Loss of Fermi-arc length by hybridisation in a thin Weyl film

1. The model and the quantity I want

I take a film of a two-node Weyl semimetal that fills 0 < x < d and is unbounded along y and z, so that k_y and k_z are good quantum numbers. I want the length K, measured along k_z, over which the film carries modes that decay away from its faces, and the thickness d_c at which this length reaches zero. The electrons are independent and see neither disorder nor an electrostatic potential. Inside the film the Hamiltonian is

H = M(k_z) σ_x + ħv k_x σ_y + ħv k_y σ_z,   M(k_z) = b(k₀² − k_z²).   (1)

The σ are the standard Pauli matrices acting on a spinor (u, w), and b, v and k₀ are positive constants. The velocity normal to the film is v, and I give the y direction the same velocity. The bulk energies are E = ±√(M² + ħ²v²k_x² + ħ²v²k_y²). They vanish at the two nodes k = (0, 0, ±k₀), which fix my zero of energy. I call the mass M inverted where it is positive, that is, for |k_z| < k₀.

I write μ = M/(ħv) and ξ = E/(ħv), both inverse lengths, and put k_x = −i∂, where ∂ or a prime denotes d/dx. The eigenvalue equation becomes

(μ − ∂)w = (ξ − k_y)u,   (μ + ∂)u = (ξ + k_y)w.   (2)

The walls. Outside the film I keep (2) with a constant mass of the non-inverted sign, μ = −W with W > 0. Solutions there vary as exp(±λx), with λ² = W² + k_y² − ξ². For x < 0 the decaying one is exp(λx), and for x > d it is exp(−λx). The spinor is continuous across a finite step of the mass, because (2) is of first order. The first equation of (2) on the left and the second on the right then give

w(0)/u(0) = −(ξ − k_y)/(W + λ),   u(d)/w(d) = −(ξ + k_y)/(W + λ).   (3)

Infinite-mass walls are the limit W → ∞ at fixed energy and wave vector:

w(0) = 0,   u(d) = 0.   (4)

The arc of a single face. With the second wall removed to infinity, u = exp(−μx), w = 0 solves (2) with ξ = k_y. It is normalisable for μ > 0, so its zero-energy contour is the segment k_y = 0, |k_z| < k₀. This is the Fermi arc, of length 2k₀. The opposite face, taken alone, carries u = 0, w = exp(μ(x − d)) with ξ = −k_y. In a film each of these two functions violates (4) at the far face, so I have to solve for both faces together.

Removing k_y. I define A = μ + ∂ on functions with u(d) = 0, and A† = μ − ∂ on functions with w(0) = 0. They are adjoint to each other, since the boundary term w*u of the partial integration vanishes at both faces. At k_y = 0 the problem is

Au = ηw,   A†w = ηu.   (5)

This is a regular self-adjoint Dirac problem on a finite interval, so its eigenvalues η are real and discrete. Zero is not among them: Au = 0 makes u a multiple of exp(−μx), which u(d) = 0 forces to vanish, and the same argument removes w. If (u, w) belongs to η, then (u, −w) belongs to −η. I therefore list the positive eigenvalues, η₁ ≤ η₂ ≤ …, and take η > 0 from here on.

For any k_y, the operator H/(ħv) maps the pair (u, 0) and (0, w) into itself. In this pair it has diagonal elements k_y and −k_y and off-diagonal elements η. Hence

E = ±√(ħ²v²k_y² + ε²),   ε = ħvη.   (6)

The energy ε couples two branches of opposite velocity and opens a gap 2ε between them.

Definition of the arc length. At fixed k_y and k_z the bulk states fill the range ξ² ≥ k_y² + μ². I call a film state an arc mode if it lies outside this range, which by (6) means

η² < μ².   (7)

K is the length of the set of k_z on which an arc mode exists. The two derivations below both start from (5) and (7).

2. First derivation: carrying the wave function across the film

I write (5) as an initial-value problem in x:

u′ = −μu + ηw,   w′ = −ηu + μw.   (8)

The coefficient matrix G has rows (−μ, η) and (−η, μ). Its square is κ² times the unit matrix, with

κ² = μ² − η².   (9)

Condition (7) thus says that κ is real and nonzero: an arc mode is an evanescent mode. Summing the even and odd powers of the exponential series separately gives

exp(Gx) = cosh κx + G (sinh κx)/κ,

where the first term multiplies the unit matrix. The right side is an entire function of κ², so it covers real, zero and imaginary κ together.

The left wall requires w(0) = 0. A nonzero solution then has u(0) ≠ 0, and I choose u(0) = 1. Applying exp(Gx) to (1, 0) gives

u(x) = cosh κx − (μ/κ) sinh κx,   w(x) = −(η/κ) sinh κx.   (10)

The right wall requires u(d) = 0. With the dimensionless variables s = κd and g = μd = Md/(ħv), this is the quantisation condition

cosh s = g (sinh s)/s.   (11)

It is even in s, and I go through its three cases in turn.

Real s > 0. Equation (11) reads g = s coth s. The right side tends to 1 as s → 0 and grows without bound as s → ∞. Its derivative is

d(s coth s)/ds = (sinh 2s − 2s)/(2 sinh² s),

which is positive because sinh 2s > 2s. There is consequently one root for g > 1 and none for g ≤ 1. At the root, (9) gives (ηd)² = s² coth² s − s² = s²/sinh² s, so

η₁d = s/sinh s,   ε₁ = M/cosh s.   (12)

Inserting μ = κ coth s and (12) in (10), and using the subtraction formula for sinh, I get

u(x) = sinh(κ(d − x))/sinh κd,   w(x) = −sinh(κx)/sinh κd.   (13)

The component u decays from the left face and w from the right face. The energy ε₁ in (6) is therefore the hybridisation energy of the two surface branches.

Zero s. Equation (11) reduces to g = 1. The solution (10) becomes u = 1 − x/d, w = −x/d, with η₁ = μ = 1/d. The exponential decay has turned into a linear profile, and the level sits on the edge of the bulk range.

Imaginary s = it, with t > 0. Now (11) and (9) give

g = t cot t,   (ηd)² = g² + t² = t²/sin² t.   (14)

These are standing waves with η² > μ², so none is an arc mode. On 0 < t < π the function t cot t has the negative derivative (sin 2t − 2t)/(2 sin² t) and falls from 1 to −∞. That interval holds one root for g < 1 and none for g ≥ 1. This root continues the lowest level through g = 1. All remaining roots have t > π, and therefore ηd > π.

The three cases exhaust the spectrum. An arc mode exists if and only if g > 1, that is,

M(k_z) > ħv/d.   (15)

Since 1/μ is the decay length at a single face, (15) requires that length to be shorter than the film thickness. With the mass of (1), the condition is k_z² < k₀² − ħv/(bd). This is an interval centred on k_z = 0, of length

K = 2√(k₀² − ħv/(bd)) = 2k₀√(1 − d_c/d)   for d > d_c,   (16)

d_c = ħv/(bk₀²).   (17)

For d ≤ d_c even the largest mass, M₀ = bk₀², fails (15), and K = 0.

3. Second derivation: the sign of a quadratic form

Here I solve no differential equation. I decide whether a level lies below the bulk edge from the sign of an energy functional.

Eliminating w from (5) gives A†Au = η²u, with u(d) = 0 and (Au)(0) = 0. Conversely, each eigenfunction u of this problem yields a solution of (5) through w = Au/η. The numbers η_n² are thus the eigenvalues of a regular Sturm–Liouville problem, and the Rayleigh–Ritz principle applies:

η₁² = min ∫|Au|² dx / N[u],   N[u] = ∫|u|² dx.   (18)

All integrals run from 0 to d. The minimum is taken over nonzero functions with a square-integrable derivative and u(d) = 0. I leave u(0) free, because (Au)(0) = 0 is the natural boundary condition of this functional.

The integrand expands as

|μu + u′|² = μ²|u|² + |u′|² + μ(|u|²)′.

Since μ does not depend on x, the last term integrates to μ(|u(d)|² − |u(0)|²) = −μ|u(0)|². Therefore

η₁² − μ² = min Q[u]/N[u],   Q[u] = ∫|u′|² dx − μ|u(0)|².   (19)

By (7), an arc mode exists if and only if Q is negative for some admissible function. For inverted mass the surface term of Q rewards amplitude at the left face, while the gradient term charges for bringing that amplitude to zero at the right face.

To compare the two terms I split an arbitrary admissible function into a straight line and a remainder:

u(x) = a(1 − x/d) + r(x),   a = u(0).

This defines r, and it makes r(0) = r(d) = 0. The derivative is u′ = −a/d + r′, so

∫|u′|² dx = |a|²/d − (2/d) Re(a* ∫r′ dx) + ∫|r′|² dx.

The middle term vanishes, because ∫r′ dx = r(d) − r(0) = 0. What remains is a sum of two squares with real coefficients:

Q[u] = (1/d − μ)|a|² + ∫|r′|² dx.   (20)

I read off three cases.

If μ < 1/d, both terms are non-negative. They vanish together when a = 0 and r is constant, which with r(0) = 0 means u = 0. The minimum in (19) is attained by an eigenfunction, so it is positive, and there is no arc mode. This case includes every k_z with non-inverted mass.

If μ = 1/d, then Q ≥ 0, with equality for r = 0. The straight line is the lowest eigenfunction, and η₁ = μ = 1/d.

If μ > 1/d, the choice r = 0 makes Q negative. Then η₁² < μ², and an arc mode exists.

I still have to count the arc modes. Any two-dimensional space of admissible functions contains a nonzero member with a = 0. That member vanishes at both faces, so Wirtinger's inequality gives Q = ∫|r′|² dx ≥ (π/d)² N for it. The min–max theorem then yields

η₂² ≥ μ² + π²/d².   (21)

The second level thus fails (7) at every k_z, and a slice of fixed k_z has at most one arc level η₁.

The ends of the arc are where the coefficient of |a|² in (20) changes sign:

b(k₀² − k_z²)/(ħv) = 1/d,   so   k_z = ±√(k₀² − ħv/(bd)).

The coefficient is negative between these points, whose separation is K = 2√(k₀² − ħv/(bd)). They merge at k_z = 0 when d = ħv/(bk₀²), and in a thinner film the coefficient is positive for all k_z. I have recovered (16) and (17).

4. Comparing the two routes away from the threshold

The straight line with a = 1 has N = d/3 and Q = (1 − g)/d. Used as a trial function in (19), it gives

(η₁d)² ≤ g² − 3(g − 1),   (22)

which for g > 1 is the statement s² ≥ 3(g − 1). In the first route, the expansion s coth s = 1 + s²/3 + O(s⁴) gives s² = 3(g − 1) to leading order in g − 1. The routes therefore agree on the slope with which the level leaves the bulk edge, as well as on the point where it leaves.

For a comparison at larger g, I enlarge the trial space to the functions (1 − x/d)ⁿ with n = 1, …, 6. Their matrix elements are

Q_nm = [nm/(n + m − 1) − g]/d,   N_nm = d/(n + m + 1).

If Λ is the lowest root of det(d²Q − ΛN) = 0, then ε₁ ≤ (ħv/d)√(g² + Λ). I evaluate this bound against (12) in section 6.

5. What the result implies

Fermi contour. In a film η₁ is positive, so by (6) no state lies at the node energy. To connect K with a Fermi contour I need a Fermi energy E_F away from the nodes, and I take E_F > 0 and d > d_c.

As g rises above 1, s increases and η₁d = s/sinh s falls from 1 towards 0. For g < 1, (14) gives η₁d = t/sin t > 1. All higher levels have ηd > π. At E_F = ħv/d the Fermi contour is therefore the single closed loop

k_y = ±√(1/d² − η₁²),   |k_z| ≤ K/2.

Its two sides are the hybridised arcs of the two faces, and they join at k_z = ±K/2. For E_F > ħv/d the contour of the lowest level extends beyond these points, but the added parts are standing waves. So K is the k_z extent of the evanescent part of the Fermi contour for every E_F ≥ ħv/d. For smaller E_F the loop is shorter than K, and it is absent when E_F is below ε₁ at k_z = 0.

Loss of length. Rearranging (16) gives

2k₀ − K = 2k₀ (d_c/d)/[1 + √(1 − d_c/d)].   (23)

For d ≫ d_c this tends to k₀d_c/d. The velocity along z at a node is v_z = 2bk₀/ħ, so in this limit each end of the arc retreats from its node by v/(v_z d). Keeping a fraction f of the full length 2k₀ takes a thickness d = d_c/(1 − f²).

Hybridisation at the centre. At k_z = 0 I have g = d/d_c. For large g the difference g − s = s(coth s − 1) tends to zero, and (12) becomes

ε₁(0) ≈ 2M₀ exp(−d/d_c),   d ≫ d_c.   (24)

The gap at the middle of the arc thus closes exponentially with thickness, while the lost length falls as 1/d. The slower law comes from the ends of the arc, where μ goes to zero at the nodes and the single-face decay length 1/μ exceeds any fixed thickness.

6. Numbers for a model film

I assume the round parameters v = 3 × 10⁵ m/s, k₀ = 0.5 nm⁻¹ and b = 0.2 eV nm². They define a model conductor, and the following values belong to that model. They give ħv = 0.197 eV nm, M₀ = 50 meV, a single-face arc length 2k₀ = 1 nm⁻¹ and a critical thickness d_c = 3.95 nm.

For four thicknesses I take K from (16) and the hybridisation energy at the centre from (11) and (12). At the ends of the arc the hybridisation energy is ħv/d.

d = 5 nm:  K = 0.458 nm⁻¹,  ε₁(0) = 34.5 meV,  ħv/d = 39.5 meV
d = 10 nm:  K = 0.778 nm⁻¹,  ε₁(0) = 8.17 meV,  ħv/d = 19.7 meV
d = 20 nm:  K = 0.896 nm⁻¹,  ε₁(0) = 0.632 meV,  ħv/d = 9.87 meV
d = 40 nm:  K = 0.949 nm⁻¹,  ε₁(0) = 0.00399 meV,  ħv/d = 4.94 meV

The thickest of these films has lost 5.1 percent of the arc length. Keeping a fraction f = 0.9 requires d = 20.8 nm. A film of 3 nm is below d_c: its lowest level at k_z = 0 follows from (14) and lies at 74.0 meV, above the bulk edge M₀.

Equation (16) and the thick-film limit of (23) give the arc length at other thicknesses, and I plot both against d on a logarithmic axis, with v, k₀ and b fixed at the model values. The length K is zero up to d_c = 3.95 nm, rises from there as a square root, and approaches the single-face value 2k₀ = 1 nm⁻¹ only as 1/d. The thick-film form 2k₀ − k₀d_c/d follows the full result closely for the two thickest listed films, but it lies above it and misses the collapse of the arc at d_c.

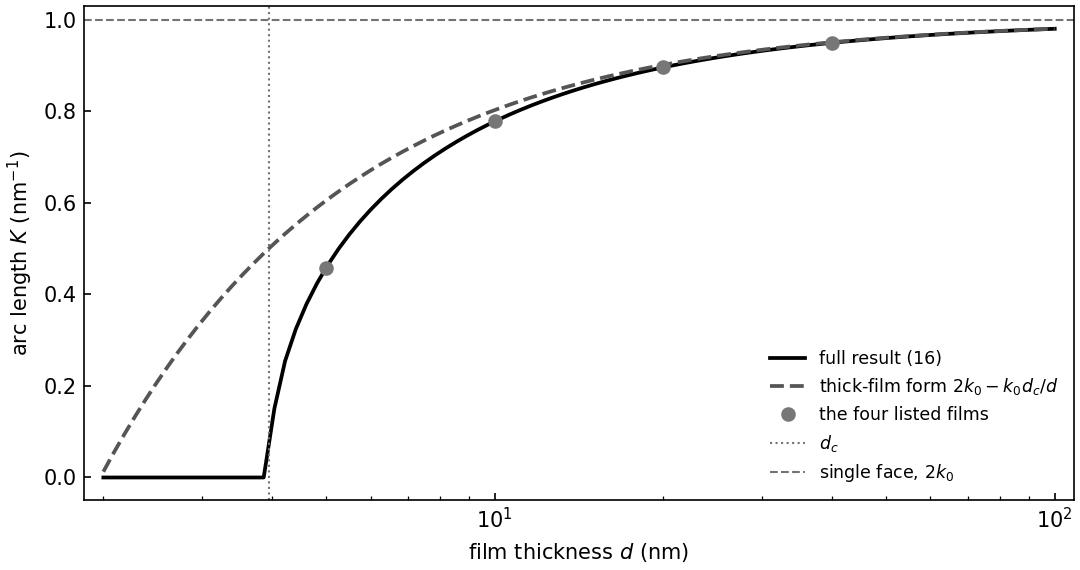

For the comparison of section 4 I use d = 10 nm and k_z = 0, where g = 2.53. The root of (11) is s = 2.50 and gives ε₁ = 8.169 meV. The six-function variational bound, which makes no use of (11), is 8.169 meV.

7. What each route assumes

Premises common to both. The Hamiltonian is (1), with one pair of nodes whose separation lies in the plane of the film, and with the same b, v and k₀ at every depth. It is linear in k_x, which leads to one boundary condition per face. The mass is independent of k_y, and k_y enters through a single term that anticommutes with the rest, which gives (6). A different velocity along y would rescale k_y in (6) and leave (7) and K unchanged. Both routes use the walls (4) and define the arc by (7). Both reach the criterion M > ħv/d before using the parabolic form of M(k_z), so that criterion holds for any dependence of the mass on k_z, while (16) and (17) need the parabola.

The first route. It needs the coefficients of (8) to be constant across the film, so that the propagator is exp(Gx) with one value of κ. It counts the modes through the monotonicity of s coth s and t cot t, and it needs no extremum principle. It yields the wave functions, the hybridisation energy (12) and the standing waves (14), on which my statements about the Fermi contour rest.

The second route. It needs A and A† to be adjoint under (4), so that the squared problem is self-adjoint and the min–max theorem applies. It uses the uniformity of μ to turn the cross term of |Au|² into a surface term, and it uses u(d) = 0 to remove that term at the right face. It assumes no shape for the mode, since the split leading to (20) holds for every admissible function. It yields the threshold, the number of arc modes and upper bounds on the hybridisation energy.

The sign of the walls. The second route shows what this shared premise decides. For an outside mass +W → ∞, the steps leading to (4) give u(0) = 0 and w(d) = 0 instead. The functional becomes Q = ∫|u′|² dx + μ|u(d)|², and the same split gives an arc mode for μ < −1/d. The evanescent modes then lie at |k_z| > k₀. Equation (16) therefore requires walls whose mass is opposite in sign to the mass between the nodes.

The height of the walls. The first route shows what the limit W → ∞ decides. I keep W finite, set k_y = 0 and place a level on the bulk edge, η = μ, with 0 < μ < W. Both ratios in (3) then equal −ρ, where ρ = μ/(W + √(W² − μ²)). Since κ = 0, the propagator is 1 + Gd, and it carries the spinor (1, −ρ) into

u(d) = 1 − g(1 + ρ),   w(d) = −ρ − g(1 + ρ).

The condition u(d) = −ρw(d) gives 1 − ρ² = g(1 + ρ)², or

g = (1 − ρ)/(1 + ρ) = √((W − μ)/(W + μ)).   (25)

A finite wall thus moves the crossing of the bulk edge to g < 1. For an assumed wall mass ħvW = 1 eV, the crossing at k_z = 0 in my model film occurs at d = 3.76 nm, compared with d_c = 3.95 nm. As W/μ → ∞, (25) returns to g = 1, the threshold behind (16) and (17).